**Student:** I want to solve

$$Ly\equiv\varepsilon y''+a(x)\,y'+b(x)\,y=0,\qquad y(0)=A,\quad y(1)=B \tag{1}$$

for small $\varepsilon>0$. If I drop the first term, I have a first-order equation and two boundary conditions. Which one do I give up?

**Lecturer:** Fix the premises first. The functions $a$ and $b$ are real and twice continuously differentiable on $[0,1]$, and $a>0$ on that closed interval. Neither they nor the real numbers $A$ and $B$ depend on $\varepsilon$. Write $a_0=a(0)$. "Uniformly $O(\varepsilon^p)$" will mean bounded, for all sufficiently small $\varepsilon$, by $\varepsilon^p$ times a constant independent of $x$ and $\varepsilon$.

To keep both conditions we look for a thin layer in which $\varepsilon y''$ matters. Put $x=\delta X$ and $y=Y(X)$, and multiply (1) by $\delta$:

$$\frac{\varepsilon}{\delta}Y_{XX}+a(\delta X)\,Y_X+\delta\,b(\delta X)\,Y=0 .$$

As $\delta\to0$ the last term drops out, and the first two balance for $\delta=\varepsilon$. The leading equation is $Y_{XX}+a_0Y_X=0$. Its solution with $Y(0)=A$ is the inner solution

$$Y_0(X)=C+(A-C)\,e^{-a_0X},\qquad X=x/\varepsilon, \tag{2}$$

with $C$ still free.

**Student:** You put the layer on the left without a reason. Why not on the right?

**Lecturer:** Try it. With $\xi=(1-x)/\varepsilon$ the leading equation is $Y_{\xi\xi}-a(1)Y_\xi=0$. Since $a(1)>0$, its nonconstant solutions grow like $e^{a(1)\xi}$ toward the interior and have no finite limit to join to a slowly varying solution. The slowly varying, or outer, solution must therefore meet the condition at $x=1$ itself. Setting $\varepsilon=0$ in (1) gives $y_0'=-(b/a)\,y_0$, and with $y_0(1)=B$,

$$y_0(x)=B\exp\left(\int_x^1\frac{b(t)}{a(t)}\,dt\right). \tag{3}$$

**Student:** I could fix $C$ by equating (2) and (3) at some point, but the answer would depend on the point.

**Lecturer:** Van Dyke's matching rule needs no such point. It requires the $m$-term inner expansion of the $n$-term outer expansion to equal the $n$-term outer expansion of the $m$-term inner expansion. We take $m=n=1$.

Write (3) in the inner variable and let $\varepsilon\to0$ at fixed $X$: then $y_0(\varepsilon X)\to y_0(0)$. Write (2) in the outer variable and let $\varepsilon\to0$ at fixed $x>0$: then $Y_0(x/\varepsilon)\to C$. Equating the two gives

$$C=y_0(0)=B\exp\left(\int_0^1\frac{b}{a}\,dt\right).$$

The sum $y_0+Y_0$ contains this common part twice, so we subtract it once. The result is the composite expansion

$$y_c(x)=y_0(x)+K\,e^{-a_0x/\varepsilon},\qquad K=A-C. \tag{4}$$

**Student:** A rule is not a proof. When I substitute (4) into (1) and use $ay_0'+by_0=0$, I get

$$Ly_c=\varepsilon y_0''+K\left[\frac{a_0\,\bigl(a_0-a(x)\bigr)}{\varepsilon}+b(x)\right]e^{-a_0x/\varepsilon}. \tag{5}$$

For $x$ of order $\varepsilon$, the bracket need not be small. Why should the error be small?

**Lecturer:** Because that part of the residual is confined to the layer, and we can turn this into a bound. Choose constants $\gamma>0$ and $\beta>0$ with $a\ge2\gamma$ and $b\le\beta$ on $[0,1]$, and restrict $\varepsilon$ to

$$0<\varepsilon\le\frac{\gamma^2}{2\beta}. \tag{6}$$

The mean value theorem gives $|a(x)-a_0|\le x\max|a'|$, so the magnitude of your bracket is at most a constant times $1+X$. Since $a_0\ge2\gamma$, the product $(1+X)e^{-a_0X}$ is at most a constant times $e^{-\gamma X}$. Also $y_0''$ is continuous and hence bounded. Thus there are constants $M_1$ and $M_2$, independent of $\varepsilon$, with

$$|Ly_c|\le M_1\varepsilon+M_2\,e^{-\gamma x/\varepsilon}. \tag{7}$$

Now take one comparison function for each term, $w=e^{\beta(1-x)/\gamma}\ge1$ and $u=e^{-\gamma x/\varepsilon}$. Differentiating and using (6),

$$Lw=\left(\frac{\varepsilon\beta^2}{\gamma^2}-\frac{a\beta}{\gamma}+b\right)w\le\left(\frac{\beta}{2}-2\beta+\beta\right)w\le-\frac{\beta}{2},$$

$$Lu=\left(\frac{\gamma(\gamma-a)}{\varepsilon}+b\right)u\le\left(-\frac{\gamma^2}{\varepsilon}+\beta\right)u\le-\frac{\gamma^2}{2\varepsilon}\,u .$$

The factor $1/\varepsilon$ in the last line answers your objection: a multiple of $u$ of size $\varepsilon$ dominates a residual of size one in the layer.

**Student:** You are heading for a maximum principle, but you have allowed $b$ to be positive. Then the term $by$ has the wrong sign for that argument.

**Lecturer:** The function $w$ repairs this. I claim that if $Lf\le0$ on $(0,1)$, with $f(0)\ge0$ and $f(1)\ge0$, then $f\ge0$ throughout.

Suppose not. Then $f/w$ has a negative minimum $-\mu$ at an interior point. The function $f+\mu w$ is nonnegative and vanishes at that point, so there its first derivative is zero and its second is nonnegative. Hence $L(f+\mu w)\ge0$ at that point, whatever the sign of $b$. But $Lf+\mu Lw<0$, a contradiction.

Applied to $f$ and $-f$, the claim shows that $Lf=0$ with zero boundary values forces $f=0$. The two linear equations for the constants in the general solution of (1) are therefore nonsingular, and (1) has a unique solution $y$.

**Student:** And the error? Your composite misses the boundary value at $x=1$.

**Lecturer:** The error $E=y-y_c$ satisfies $LE=-Ly_c$, $E(0)=0$ and $E(1)=-Ke^{-a_0/\varepsilon}$. Since $e^{-t}\le1/t$ for $t>0$, we have $|E(1)|\le|K|\varepsilon/a_0$. Define

$$Z=\varepsilon\left[\left(\frac{2M_1}{\beta}+\frac{|K|}{a_0}\right)w+\frac{2M_2}{\gamma^2}\,u\right].$$

The inequalities for $Lw$ and $Lu$, together with (7), give $LZ\le-M_1\varepsilon-M_2u\le-|LE|$. At both ends $Z\ge|E|$. The claim applied to $Z+E$ and $Z-E$ yields $|E|\le Z$ everywhere. Finally $w\le e^{\beta/\gamma}$ and $u\le1$, so $Z$ is at most a constant times $\varepsilon$. Under our premises and (6),

$$\boxed{\,y=B\exp\left(\int_x^1\frac{b}{a}\,dt\right)+\left[A-B\exp\left(\int_0^1\frac{b}{a}\,dt\right)\right]e^{-a_0x/\varepsilon}+O(\varepsilon)\,} \tag{8}$$

uniformly on $[0,1]$.

**Student:** The proof needs $\gamma>0$. What happens if $a$ passes through zero?

**Lecturer:** Then we need new premises. Let $b\equiv0$, and let $a$ have a single zero $x_0$ in $[0,1]$, lying in the interior, with $k=a'(x_0)>0$. Define $Q(x)=\int_{x_0}^x a\,dt$, which is positive for $x\ne x_0$. Equation (1) becomes $(e^{Q/\varepsilon}y')'=0$, and two integrations give

$$y=A+(B-A)\,\frac{\int_0^x e^{-Q(t)/\varepsilon}\,dt}{\int_0^1 e^{-Q(t)/\varepsilon}\,dt}.$$

Put $t=x_0+\sqrt\varepsilon\,s$. By Taylor's theorem, $Q/\varepsilon$ differs from $ks^2/2$ by at most a constant times $\sqrt\varepsilon\,|s|^3$. The ratio $Q/(t-x_0)^2$ is continuous and positive on $[0,1]$ when given its limit $k/2$ at $x_0$, so it has a minimum $\kappa$ with $0<\kappa\le k/2$. Both $Q/\varepsilon$ and $ks^2/2$ are then at least $\kappa s^2$.

By the mean value theorem, $e^{-Q/\varepsilon}$ and $e^{-ks^2/2}$ differ by at most a constant times $\sqrt\varepsilon\,|s|^3e^{-\kappa s^2}$, whose integral over $s$ is $O(\sqrt\varepsilon)$. Moving the limits that correspond to $t=0$ and $t=1$ to infinity adds Gaussian tails, which are exponentially small. With $\operatorname{erf}\zeta=(2/\sqrt\pi)\int_0^\zeta e^{-\sigma^2}d\sigma$,

$$\int_{-\infty}^{s}e^{-k\sigma^2/2}\,d\sigma=\sqrt{\frac{\pi}{2k}}\left[1+\operatorname{erf}\left(s\sqrt{k/2}\right)\right],$$

and the integral over the whole line is $\sqrt{2\pi/k}$. Therefore, uniformly,

$$y=\frac{A+B}{2}+\frac{B-A}{2}\operatorname{erf}\left(\frac{x-x_0}{\sqrt{2\varepsilon/k}}\right)+O(\sqrt\varepsilon). \tag{9}$$

The layer is now in the interior, and its width is of order $\varepsilon^{1/2}$.

**Student:** Did you need $b\equiv0$? In the boundary layer, $b$ dropped out by itself.

**Lecturer:** Here it does not. With $x=x_0+\sqrt\varepsilon\,s$, the leading inner equation for general $b$ is

$$Y_{ss}+ks\,Y_s+b(x_0)\,Y=0 .$$

The profile in (9) makes the first two terms cancel and leaves $b(x_0)Y$. An error-function layer thus requires $b(x_0)=0$.

**Student:** Then show me (8) with numbers. Where does a transistor supply a small $\varepsilon$?

**Lecturer:** Take a model of a graded p-type SiGe base of width $W$, with $z$ measured from the collector edge toward the emitter. Assume that the grading pushes the minority electrons toward the collector with a force $qF_0(1+gz/W)$, where $q$ is the elementary charge, $F_0$ the quasi-electric field at the collector edge and $g>0$ a constant. Assume also a steady state, no recombination, a constant diffusivity $D$, and a drift velocity linear in the field, with the Einstein mobility $qD/k_BT$ at temperature $T$. The electron density $n$ is held at zero at the collector edge and at $n_E$ at the emitter edge.

The flux toward the collector is

$$\Gamma=D\frac{dn}{dz}+v_0\left(1+\frac{gz}{W}\right)n,\qquad v_0=\frac{qDF_0}{k_BT}.$$

With $x=z/W$ and $y=n/n_E$ this becomes

$$\Gamma=v_0n_E\left[\varepsilon y'+(1+gx)\,y\right],\qquad\varepsilon=\frac{k_BT}{qF_0W}.$$

The continuity equation $d\Gamma/dz=0$ is then (1) with $a=1+gx$, $b=g$, $A=0$ and $B=1$. The integral in (3) equals $\ln[(1+g)/(1+gx)]$, so

$$y_0=\frac{1+g}{1+gx},\qquad y_c=(1+g)\left[\frac{1}{1+gx}-e^{-x/\varepsilon}\right]. \tag{10}$$

**Student:** I want a check that uses no matching.

**Lecturer:** Constant flux is a first-order equation for $y$, with integrating factor $e^{P/\varepsilon}$, where $P(x)=x+gx^2/2$. Integrating from $y(0)=0$ and normalising to $y(1)=1$ gives

$$y=\frac{H(x)}{H(1)},\qquad H(x)=\int_0^x e^{[P(t)-P(x)]/\varepsilon}\,dt. \tag{11}$$

At $T=$ 300 K, take the assumed model parameters $W=$ 100 nm, $F_0=$ 20 kV/cm and $g=$ 0.5. Then $\varepsilon=$ 0.129, and the layer thickness is $\varepsilon W=$ 12.9 nm. With $\gamma=1/2$ and $\beta=g$, the upper limit in (6) is 0.250, so the condition holds. Equations (10) and (11) give the model's density profile:

| $x$ | outer $y_0$ | composite $y_c$ | $y$ from (11) |
|---|---|---|---|
| 0.05 | 1.463 | 0.445 | 0.465 |
| 0.15 | 1.395 | 0.925 | 0.974 |
| 0.4 | 1.250 | 1.182 | 1.224 |
| 0.7 | 1.111 | 1.104 | 1.118 |

**Student:** One value of $\varepsilon$ does not show an order of convergence.

**Lecturer:** The largest value of $|y-y_c|$ on $[0,1]$ is 0.0548. With $\varepsilon$ divided by 4 and by 16 at fixed $g$, it falls to 0.0170 and 0.00454. The three ratios of largest error to the corresponding $\varepsilon$ are 0.424, 0.526 and 0.562, all below 3/5, in agreement with the bound in (8). The outer solution alone misses the collector value by $1+g=$ 1.50 for every $\varepsilon$, and the matched exponential reduces that error to $O(\varepsilon)$ across the whole base.

The position $x$ runs from collector to emitter in the plot, which compares the outer and composite solutions (10) with the exact density (11) at fixed $g=$ 0.5, for $\varepsilon=$ 0.129 and for a quarter of that value, 0.0323. The outer solution keeps rising toward the collector, while the composite follows the exact profile down to zero through the layer. At the smaller $\varepsilon$ the layer is thinner and the composite lies closer to the exact curve.

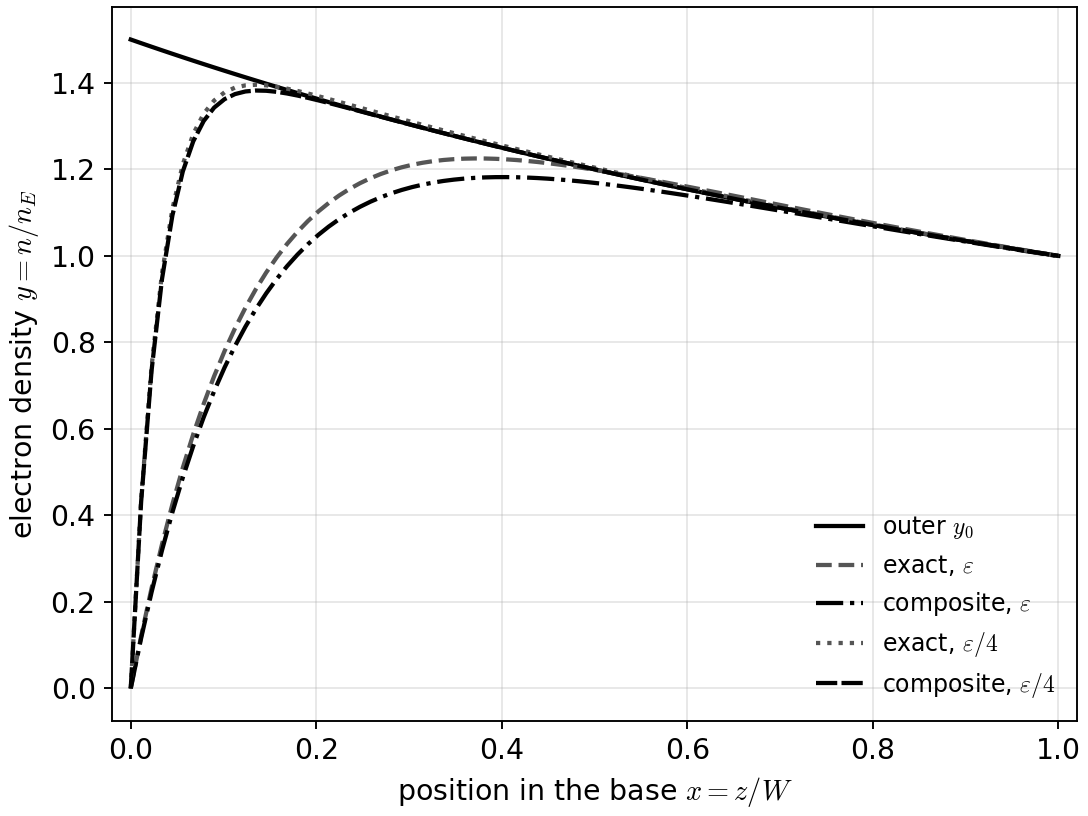

